# Saturation length of a cathode void in a blocked line

I want the length at which a void stops growing when it spans the cathode end of a metal line whose two ends pass no atoms. Two stores feed the void. One is the tension already in the line, whose release lets the metal shrink away from the end. The other is the compression that the electron wind builds towards the anode. I count atoms before and after, and the force balance supplies the final stress.

## Premises and conventions

**Geometry.** The line has length $L$. The coordinate $x$ runs from the cathode end, $x=0$, to the anode end, $x=L$. Electrons enter the line at the cathode end, so they move towards $+x$. The void occupies $0<x<\ell$ over the full cross-section, and the metal occupies $\ell<x<L$.

**Stress.** Tension is positive. Local exchange of atoms between boundaries of different orientation keeps the stress in each cross-section hydrostatic, with value $\sigma(x)$. Before the current is switched on, $\sigma=\sigma_0\ge 0$ everywhere.

**Blocking.** No atom passes $x=0$ or $x=L$, and none leaves through the side walls. No second void opens and no metal is extruded.

**Current.** A thin conducting liner carries the current past the void. It passes no metal atoms and adds no stiffness. In the metal the current density has the uniform magnitude $j$, and the resistivity $\rho$ is uniform.

**Driving force.** The effective charge number $Z^*$ is negative, so the electromigration force on an atom points along the electron flow, towards $+x$. With the elementary charge $e>0$ its magnitude is

$$F=|Z^*|e\rho j .$$

**Void surface.** The void is empty, and I set the capillary contribution of its surface to zero. The surface atoms then have the chemical potential $\mu_0$ of unstressed metal.

**Elasticity.** The metal is elastically linear and cubic. The line is a circular cylinder bonded to a wide, isotropic, linear dielectric with shear modulus $\mu_d$. Each cross-section responds to its local $\sigma$ as it would in plane strain, with no axial strain of the dielectric. I work to first order in the elastic strains.

## How many atoms a stressed length holds

Let $n(\sigma)$ be the number of atoms per unit length of line at stress $\sigma$, and let $n_0=n(0)$. The effective confinement modulus $B$ is defined by

$$n(\sigma)=n_0\left(1-\frac{\sigma}{B}\right). \tag{1}$$

A positive $B$ means that a line under tension holds fewer atoms than an unstressed one. I need $B$ for the cylinder in the dielectric, and two effects contribute to it.

**The metal dilates.** Under equal normal strains $\varepsilon$ along the cubic axes, each normal stress is $(C_{11}+2C_{12})\varepsilon$. The relative volume change is $3\varepsilon$. Hence the volume per atom is

$$\Omega(\sigma)=\Omega\left(1+\frac{\sigma}{K}\right),\qquad K=\frac{C_{11}+2C_{12}}{3}, \tag{2}$$

where $\Omega$ without an argument is the atomic volume at zero stress.

**The dielectric is pulled inwards.** Let $a$ be the radius of the cavity that holds the metal, taken at zero traction. I try the radial displacement $u_r=c_1/r$ in the dielectric. Its dilatation vanishes,

$$\frac{du_r}{dr}+\frac{u_r}{r}=-\frac{c_1}{r^2}+\frac{c_1}{r^2}=0,$$

so the stresses contain the shear modulus alone:

$$\sigma_{rr}=2\mu_d\frac{du_r}{dr}=-\frac{2\mu_d c_1}{r^2},\qquad
\sigma_{\theta\theta}=2\mu_d\frac{u_r}{r}=\frac{2\mu_d c_1}{r^2}.$$

Radial equilibrium holds, because

$$\frac{d\sigma_{rr}}{dr}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}
=\frac{4\mu_d c_1}{r^3}-\frac{4\mu_d c_1}{r^3}=0 .$$

The displacement also vanishes far from the line, as it must in a wide dielectric. Continuity of the radial traction at $r=a$ requires $\sigma_{rr}(a)=\sigma$, which gives $c_1=-\sigma a^2/(2\mu_d)$. The wall therefore moves by $u_r(a)=-\sigma a/(2\mu_d)$. To first order, the cross-section changes from its zero-stress value $A_0$ to

$$A(\sigma)=A_0\left(1+\frac{2u_r(a)}{a}\right)=A_0\left(1-\frac{\sigma}{\mu_d}\right). \tag{3}$$

**Both together.** The number of atoms per unit length is the area divided by the volume per atom. From (2) and (3),

$$n(\sigma)=\frac{A(\sigma)}{\Omega(\sigma)}
=\frac{A_0}{\Omega}\left(1-\frac{\sigma}{\mu_d}-\frac{\sigma}{K}\right)$$

to first order. Comparison with (1) gives $n_0=A_0/\Omega$ and

$$\boxed{\frac1B=\frac1K+\frac1{\mu_d}} \tag{4}$$

The two compliances add, so $B$ is smaller than either $K$ or $\mu_d$. In the limit of a rigid dielectric, $\mu_d\to\infty$, it becomes $K$.

## The stress when motion has stopped

I next need the chemical potential of an atom in the stressed metal. Adding one atom at a boundary under normal tension $\sigma$ moves the adjoining material apart by a volume $\Omega$. The tension does work $\Omega\sigma$ during this step, which lowers the cost of adding the atom:

$$\mu=\mu_0-\Omega\sigma \tag{5}$$

to first order in $\sigma$. The total force along the line on an atom is the electromigration force minus the gradient of $\mu$:

$$F-\frac{d\mu}{dx}=F+\Omega\frac{d\sigma}{dx}.$$

Let $D>0$ be the effective atomic diffusivity, with the fraction of sites that take part in transport already included. Linear transport at temperature $T$ gives the number of atoms passing a cross-section per unit time,

$$I=\frac{n_0D}{k_BT}\left(F+\Omega\frac{\partial\sigma}{\partial x}\right), \tag{6}$$

with $I>0$ towards the anode.

In a stationary state the atom number in each segment is constant, so $I$ has the same value at every $x$. The anode end is blocked, so that value is zero. Since the prefactor in (6) is positive, the bracket vanishes throughout the metal:

$$\frac{d\sigma}{dx}=-G,\qquad G=\frac{F}{\Omega}=\frac{|Z^*|e\rho j}{\Omega}. \tag{7}$$

This fixes the slope. The void fixes the level. At its surface the chemical potential is $\mu_0$, and local equilibrium with (5) gives $\sigma(\ell)=0$. Thus

$$\sigma(x)=-G(x-\ell),\qquad \ell\le x\le L. \tag{8}$$

The metal is unstressed at the void and in compression everywhere else. All of the initial tension has gone.

## Counting the atoms

The line contained $n_0(1-\sigma_0/B)L$ atoms at the start, by (1). The blocked ends and side walls conserve this number. In the final state the void holds no atoms, and the metal has the stress (8). Equating the two counts and dividing by $n_0$,

$$L\left(1-\frac{\sigma_0}{B}\right)
=\int_\ell^L\left[1+\frac{G(x-\ell)}{B}\right]dx
=(L-\ell)+\frac{G(L-\ell)^2}{2B}.$$

I move $\ell$ to the left and the tension term to the right:

$$\ell=\frac{\sigma_0L}{B}+\frac{G(L-\ell)^2}{2B}. \tag{9}$$

The first term is the room left by the metal when its tension is released. The second is the room gained by packing atoms into the compressed part.

Equation (9) is quadratic in the remaining metal length $L-\ell$. For $\sigma_0<B$ and $G>0$ its positive root is

$$L-\ell=\frac BG\left[\sqrt{1+\frac{2GL}{B}\left(1-\frac{\sigma_0}{B}\right)}-1\right]. \tag{10}$$

The storage law (1) was kept to first order in the strains $\sigma_0/B$ and $GL/B$, so I reduce (9) to the same order. Both terms on its right are of first order, hence $\ell/L$ is of first order too. Replacing $(L-\ell)^2$ by $L^2$ in a term that already carries the factor $G/B$ changes $\ell/L$ at second order. This leaves

$$\boxed{\ell_s=\frac{\sigma_0L}{B}+\frac{|Z^*|e\rho j\,L^2}{2\Omega B}} \tag{11}$$

The replacement has a definite sign and a bound. Subtracting (9) from (11),

$$\ell_s-\ell=\frac{G}{2B}\left[L^2-(L-\ell)^2\right]
=\frac{G\ell(2L-\ell)}{2B},$$

and for $0<\ell<L$ and $G>0$ it follows that

$$0<\frac{\ell_s-\ell}{\ell}<\frac{GL}{B}. \tag{12}$$

So (11) lies above the root of the quadratic, by a relative amount smaller than the compressive strain scale $GL/B$. This bound concerns the reduction from (9) to (11), with the linear storage law held fixed.

## Why the void grows to this length and stops

The balance above identifies the stationary state. I still have to show that the void approaches it. For this part I take the metal domain as the fixed interval $0<x<L$, in keeping with the first-order treatment, and take $D$ and $T$ as uniform and constant. I define

$$w(x,t)=\sigma(x,t)+Gx,\qquad \kappa=\frac{D\Omega B}{k_BT}.$$

The variable $w$ measures the departure from the final profile $-Gx$. Equation (6) becomes $I=(n_0\kappa/B)\,\partial w/\partial x$. Atom conservation, $\partial n/\partial t=-\partial I/\partial x$, together with (1) then gives

$$\frac{\partial w}{\partial t}=\kappa\frac{\partial^2w}{\partial x^2}. \tag{13}$$

**Before the void opens.** Both ends are blocked, so $\partial w/\partial x=0$ at both. At the start $w=\sigma_0+Gx\ge0$. The minimum principle for the diffusion equation with zero-flux ends keeps $w\ge0$. The integral of $w$ over the line is also conserved, so at the moment of opening it still equals

$$\int_0^Lw\,dx=\sigma_0L+\frac{GL^2}{2}=B\ell_s. \tag{14}$$

**After the void opens.** I set $t=0$ at the opening of a void that spans the line and has zero initial length. The conditions are now $w(0,t)=0$ at the void and $\partial w/\partial x=0$ at $x=L$. The minimum principle again gives $w\ge0$. With $w=0$ at the left end, the slope there cannot be negative.

Each unit length by which the void face recedes releases $n_0$ atoms, since the stress at the face is zero. Therefore

$$\frac{d\ell}{dt}=\frac{I(0,t)}{n_0}=\frac{\kappa}{B}\left.\frac{\partial w}{\partial x}\right|_{x=0}\ge0, \tag{15}$$

and the void never shrinks. Integrating (13) over the line,

$$\frac{d}{dt}\int_0^Lw\,dx=-\kappa\left.\frac{\partial w}{\partial x}\right|_{x=0}=-B\frac{d\ell}{dt}.$$

With $\ell(0)=0$ and (14), this integrates to

$$\ell(t)=\ell_s-\frac1B\int_0^Lw(x,t)\,dx. \tag{16}$$

It remains to show that the last integral decays. Multiplying (13) by $2w$ and integrating by parts, where the boundary terms vanish at both ends,

$$\frac{d}{dt}\int_0^Lw^2dx=-2\kappa\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx .$$

Since $w(0,t)=0$, the Cauchy–Schwarz inequality gives

$$w(x,t)^2=\left(\int_0^x\frac{\partial w}{\partial y}\,dy\right)^2
\le x\int_0^L\left(\frac{\partial w}{\partial y}\right)^2dy .$$

Integration over $x$ bounds $\int_0^L w^2dx$ by $L^2/2$ times the integral of the squared slope. Consequently

$$\frac{d}{dt}\int_0^Lw^2dx\le-\frac{4\kappa}{L^2}\int_0^Lw^2dx .$$

The integral of $w^2$ thus falls at least as fast as $e^{-4\kappa t/L^2}$. A second use of Cauchy–Schwarz gives

$$0\le\int_0^Lw\,dx\le\left(L\int_0^Lw^2dx\right)^{1/2},$$

which falls at least as fast as $e^{-2\kappa t/L^2}$. By (16), $\ell(t)$ rises towards $\ell_s$ without passing it. This is the sense in which the void stops.

## What the result says

**Kinetics drops out.** The diffusivity enters $\kappa$ and therefore the approach, but it is absent from $\ell_s$. Within these premises, two lines that differ in $D$ alone end with the same void length.

**The moment of opening drops out.** The wind may redistribute stress before the void opens. It cannot change the integral (14), so the final length depends on the initial mean tension and not on the stress at which the void opened.

**The two terms scale differently.** The tension term is proportional to $L$, and the wind term to $jL^2$. They are equal when $GL=2\sigma_0$, that is at

$$j_\times=\frac{2\Omega\sigma_0}{|Z^*|e\rho L}. \tag{17}$$

Below $j_\times$ the released tension supplies the larger part of the void. Above it the wind does. The modulus $B$ cancels from this comparison because it divides both terms.

**No current still leaves a void.** For $j=0$, a spanning void that has opened in a line under tension grows to $\sigma_0L/B$. The current adds to this length.

## Numerical illustration: a copper line in SiO₂

I take a model copper line of length 50 µm, embedded in SiO₂ and carrying 10⁶ A/cm². For the metal I use the compiled room-temperature values listed by Blaschke, $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa, and keep them at the operating temperature of the model. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Shear modulus of the dielectric, $\mu_d$ | 30 GPa |
| Initial tension at operating temperature, $\sigma_0$ | 200 MPa |
| Effective charge number, $\lvert Z^*\rvert$ | 1 |
| Resistivity, $\rho$ | 25 V nm/A |
| Atomic volume, $\Omega$ | 0.012 nm³ |

Equation (2) gives $K=$ 137 GPa, and (4) then gives $B=$ 24.6 GPa.

From (7), the stress gradient is $G=$ 3.34 MPa/µm. Over the full line it amounts to $GL=$ 167 MPa, which to leading order is the magnitude of the final compression at the anode end.

The two parts of the void length are

- released tension: $\sigma_0L/B=$ 406 nm;
- electron wind: $GL^2/(2B)=$ 170 nm.

Their sum is the saturation length,

**$\ell_s=$ 576 nm.**

The released tension supplies the larger part. This agrees with (17), which puts the crossover at $j_\times=$ 2.40 × 10⁶ A/cm², above the current density in the line.

The wind term rises from zero in proportion to $j$ and meets the constant tension term at $j_\times$, marked by the vertical line. The curves show these two terms of (11) and their sum $\ell_s$ against the current density, with $L=$ 50 µm, $\sigma_0=$ 200 MPa and the other parameters of the model line held fixed. At $j=0$ the sum starts from the tension term alone.

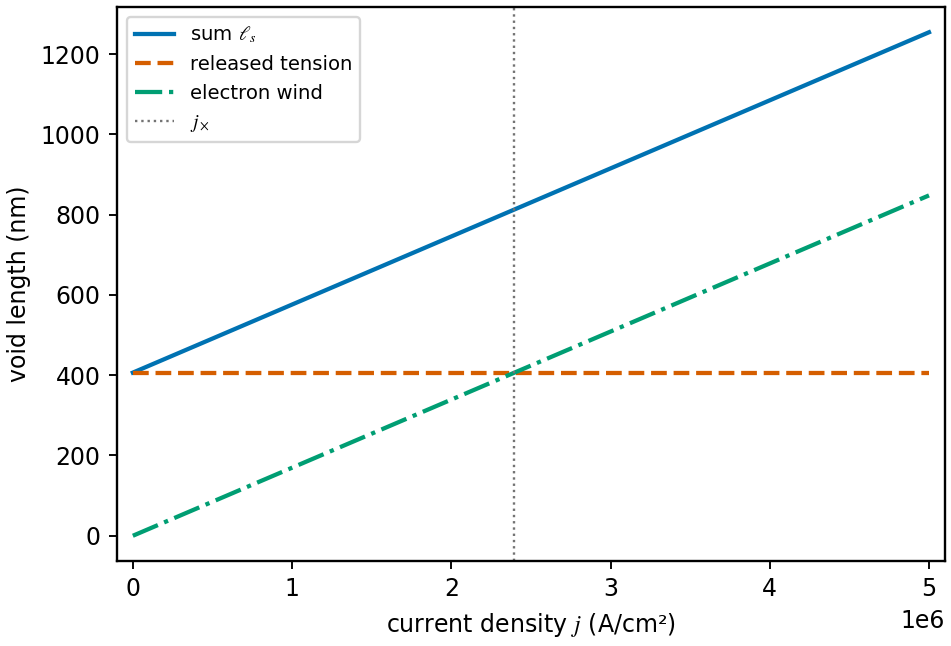

As a check on the last reduction, the root (10) gives $\ell=$ 572 nm. The relative excess of $\ell_s$ over it is 0.67 %, below the bound $GL/B=$ 0.68 % from (12). These lengths belong to the model with the assumed parameters above.